# Appendix: How the edge stress of a tensioned inner-diameter blade responds to a change

## Question

An annular saw blade for GaAs ingots of diameter $D=$ 50 mm is clamped at its outer radius and stretched radially, which puts its inner cutting edge under hoop tension. How does the hoop stress at that edge change, in sign and size, when each of the following is altered while the other listed quantities keep their reference values?

- **A.** The hole is enlarged.
- **B.** The clamping radius is enlarged.
- **C.** The blade core has a larger Poisson ratio at the same Young's modulus.
- **D.** The blade warms uniformly while the clamping ring keeps its radius.
- **E.** The ingot diameter grows, and the blade radii grow in proportion.
- **F.** The hole is enlarged as in A, but the radial traction at the clamp is held instead of the stretch.

## Model and reference state

The blade is a homogeneous, isotropic, linearly elastic annulus of uniform thickness. Its unstretched inner and outer radii are $a$ and $b$, its Young's modulus is $E$ and its Poisson ratio is $\nu$. Strains are small and the faces are free, so plane stress applies ($\sigma_z=0$). The blade is at rest and no cutting force acts. The clamp imposes an outward radial displacement $u$ at $r=b$, and the edge $r=a$ is free. Tension is positive.

The reference blade is a model with these assumed values:

| Quantity | Assumed value |
|---|---|
| inner radius $a$ | 42 mm |
| clamping radius $b$ | 105 mm |
| radial stretch $u$ | 0.2 mm |
| Young's modulus $E$ | 200 GPa |
| Poisson ratio $\nu$ | 0.3 |
| yield stress $\sigma_Y$ | 1400 MPa |

The ingot enters the hole and then moves radially until its whole cross-section lies outside $r=a$. This requires $2a>D$ and $b>a+D$. The reference blade and all the altered blades below meet both conditions. The ingot enters the problem through this geometry; with no cutting force on the edge, no property of GaAs enters the stress.

## The edge stress

Let $w(r)$ be the radial displacement. The strains are $\varepsilon_r=w'$ and $\varepsilon_\theta=w/r$, and Hooke's law in plane stress gives

$$\sigma_r=\frac{E}{1-\nu^2}\left(w'+\nu\frac{w}{r}\right),\qquad \sigma_\theta=\frac{E}{1-\nu^2}\left(\frac{w}{r}+\nu w'\right).$$

Radial equilibrium, $(r\sigma_r)'=\sigma_\theta$, becomes $w''+w'/r-w/r^2=0$. Its general solution is $w=C_1r+C_2/r$, for which

$$\sigma_r=\frac{E}{1-\nu^2}\left[(1+\nu)C_1-(1-\nu)\frac{C_2}{r^2}\right].$$

The free edge, $\sigma_r(a)=0$, fixes $C_2=C_1a^2(1+\nu)/(1-\nu)$. The clamp condition $w(b)=u$ then fixes

$$C_1=\frac{(1-\nu)\,b\,u}{Q},\qquad Q=(1-\nu)b^2+(1+\nu)a^2.$$

With $A=EC_1/(1-\nu)=Ebu/Q$, the stresses take the form

$$\sigma_r=A\left(1-\frac{a^2}{r^2}\right),\qquad \sigma_\theta=A\left(1+\frac{a^2}{r^2}\right).$$

At $r=a$ the hoop stress is therefore

$$\boxed{\;\sigma_e=2A=\frac{2Ebu}{(1-\nu)b^2+(1+\nu)a^2}\;}$$

For the reasoning it helps to write the clamp condition as a hoop strain at the rim:

$$\frac{u}{b}=\frac{A}{E}\left[(1-\nu)+(1+\nu)\frac{a^2}{b^2}\right].\tag{1}$$

The reference blade has $\sigma_e=$ 839 MPa.

**Yield bound.** The von Mises stress follows from the two in-plane stresses:

$$\sigma_{vM}^2=\sigma_r^2-\sigma_r\sigma_\theta+\sigma_\theta^2=A^2\left(1+\frac{3a^4}{r^4}\right).$$

It decreases with $r$ and equals $\sigma_e$ at $r=a$. By the von Mises criterion yielding thus begins at the cutting edge, and the blade remains elastic for

$$u<u_Y=\frac{\sigma_Y Q}{2Eb}.$$

For the reference blade $u_Y=$ 0.334 mm, which exceeds the applied stretch. At fixed $E$ and $\sigma_Y$, a change of blade that lowers $\sigma_e$ at given $u$ raises $u_Y$ by the reciprocal factor.

## Prediction by reasoning

**A. Larger hole, fixed stretch: the stress falls.** At unchanged $A$, a larger $a$ would increase the right side of (1). The rim strain $u/b$ is held, so $A$ must fall, and $\sigma_e=2A$ falls with it. The two limits of the formula bracket the effect: $\sigma_e\to 2Eu/[(1-\nu)b]$ for $a\to0$, and $\sigma_e\to Eu/b$ for $a\to b$. For small changes,

$$\frac{\partial\ln\sigma_e}{\partial\ln a}=-\frac{2(1+\nu)a^2}{Q}.$$

**B. Larger clamping radius, fixed stretch: the stress falls for this blade.** Two effects compete. The same $u$ spread over a larger radius gives a smaller rim strain, which lowers $A$. The smaller ratio $a/b$ reduces the bracket in (1), which raises $A$. Their balance is

$$\frac{\partial\ln\sigma_e}{\partial\ln b}=\frac{(1+\nu)a^2-(1-\nu)b^2}{Q}.$$

The sign changes at $b/a=\sqrt{(1+\nu)/(1-\nu)}$, which is 1.36 here. The reference ratio $b/a=$ 2.50 lies above it, so the loss of rim strain wins. For a narrower web, with $b/a$ below the turning point, a small increase of $b$ would raise the edge stress.

**C. Larger Poisson ratio: the stress rises.** The radial tension at the rim reduces the hoop strain there by $\nu\sigma_r(b)/E$. A larger $\nu$ strengthens this reduction, so the stresses must grow to restore the imposed strain. In the formula, $Q$ decreases with $\nu$ because $b>a$:

$$\frac{\partial\ln\sigma_e}{\partial\nu}=\frac{b^2-a^2}{Q}.$$

**D. Warmer blade, fixed ring: the stress falls.** Let $\alpha$ be the linear expansion coefficient and $\Delta T$ the warming, with $E$ and $\nu$ unchanged. The displacement $\alpha r\,\Delta T$ is free thermal expansion and carries no stress. It supplies $\alpha b\,\Delta T$ of the displacement at the clamp, and elastic strain has to supply the rest. Hence

$$\sigma_e(\Delta T)=\frac{2Eb\,(u-\alpha b\,\Delta T)}{Q},\qquad \frac{\Delta\sigma_e}{\sigma_e}=-\frac{\alpha b\,\Delta T}{u}.$$

**E. Larger ingot, similar blade, fixed stretch: the stress falls.** Multiplying $a$ and $b$ by $s$ leaves the bracket in (1) unchanged and divides the rim strain by $s$. Therefore $\sigma_e\propto1/s$. Keeping the edge stress requires a stretch $su$.

**F. Larger hole, fixed traction: the stress rises.** Now $p=\sigma_r(b)=A(1-a^2/b^2)$ is held. A larger hole reduces the factor beside $A$, so $A$ must grow:

$$\sigma_e=\frac{2p\,b^2}{b^2-a^2},\qquad \left.\frac{\partial\ln\sigma_e}{\partial\ln a}\right|_p=\frac{2a^2}{b^2-a^2}.$$

The sign is opposite to that of case A. The difference lies in the stretch, which under fixed traction follows from $p$ as

$$u=\frac{p\,b\,Q}{E(b^2-a^2)}.$$

Enlarging $a$ increases $Q$ and decreases $b^2-a^2$, so this stretch grows.

## Calculation

The changes are:

- **A:** $a$ from 42 to 46 mm.
- **B:** $b$ from 105 to 115 mm.
- **C:** $\nu$ from 0.3 to an assumed 0.33.
- **D:** $\Delta T=$ 10 K with an assumed $\alpha=$ 1.2 × 10⁻⁵ K⁻¹.
- **E:** $D$ from 50 to 75 mm, so $s=$ 1.50.
- **F:** $a$ as in A, with $p$ held at its reference value of 352 MPa.

The estimate for A, B, C and F is the derivative above, taken at the reference state, times the change. For D and E it is the stated proportionality. The full change comes from evaluating $\sigma_e$ in both states.

| Case | Estimated change (%) | Full change (%) | New $\sigma_e$ (MPa) | New $u_Y$ (mm) |
|---|---:|---:|---:|---:|
| A, larger hole | −4.36 | −4.37 | 802 | 0.349 |
| B, larger clamping radius | −5.16 | −5.08 | 796 | 0.352 |
| C, larger Poisson ratio | 2.78 | 2.85 | 863 | 0.324 |
| D, warmer blade | −6.30 | −6.30 | 786 | 0.346 |
| E, larger ingot and blade | −33.3 | −33.3 | 559 | 0.501 |
| F, larger hole at fixed traction | 3.63 | 3.95 | 872 | 0.349 |

All six signs agree with the reasoning. In cases A, B, C and F the estimate and the full change differ by less than half a percentage point. Every new edge stress lies below the assumed yield stress.

**Reading the yield bound in case D.** The tabulated $u_Y$ is the bound for a blade that is already warm when stretched:

$$u_Y(\Delta T)=\frac{\sigma_YQ}{2Eb}+\alpha b\,\Delta T.$$

A blade stretched at the reference temperature and warmed afterwards must meet the smaller reference bound of 0.334 mm, because its edge stress is greatest before the warming. The thermal displacement at the clamp is 0.0126 mm. It is smaller than the applied stretch, so the edge remains in tension.

**Reading case E.** To restore the reference edge stress, the larger blade needs a stretch of 0.300 mm. Its yield bound grows by the same factor $s$, so the ratio $u/u_Y$ returns to its reference value.

**Reading cases A and F.** Both use the same enlarged blade, and hence the same $u_Y$. In A the stretch stays at 0.2 mm. In F the held traction brings it to 0.217 mm, which uses up more of the bound. Expressed as a traction, the yield limit is

$$p_Y=\frac{\sigma_Y}{2}\left(1-\frac{a^2}{b^2}\right),$$

and it falls from 588 to 566 MPa when the hole is enlarged.

Holding the stretch at $u=$ 0.2 mm makes the edge stress fall as the inner radius $a$ grows, whereas holding the traction at $p=$ 352 MPa makes it rise. Both curves are plotted for $b=$ 105 mm, $E=$ 200 GPa and $\nu=$ 0.3, and they cross at the reference radius $a=$ 42 mm.

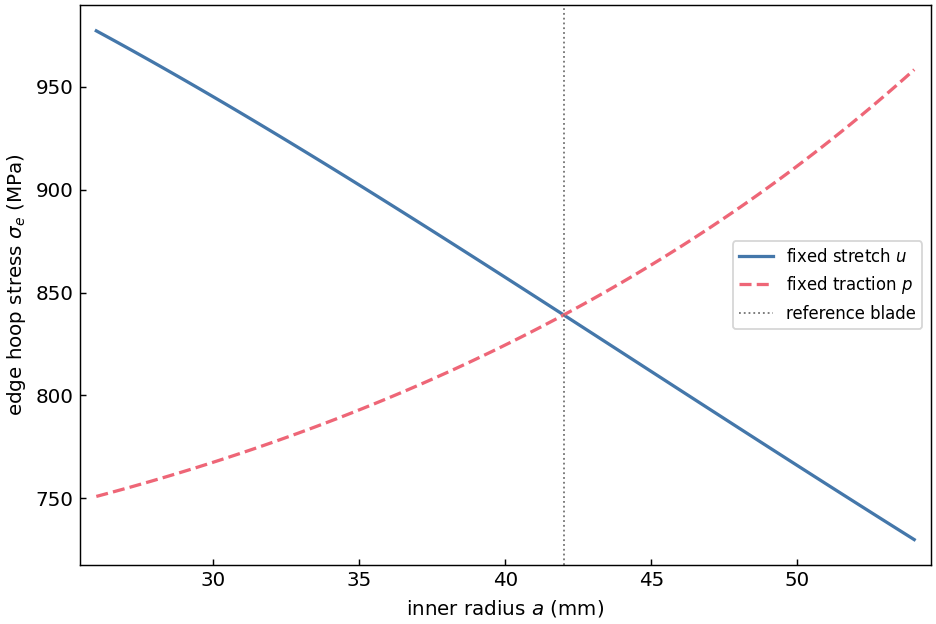

## Answer

At fixed stretch, the edge stress of the model blade falls with a larger hole, a larger clamping radius, a warmer blade, or a proportionally larger ingot and blade. It rises with the Poisson ratio. Holding the clamp traction instead of the stretch reverses the response to a larger hole: the edge stress changes by −4.37 % at fixed stretch and by 3.95 % at fixed traction. The sign of the response therefore depends on which quantity the clamp holds.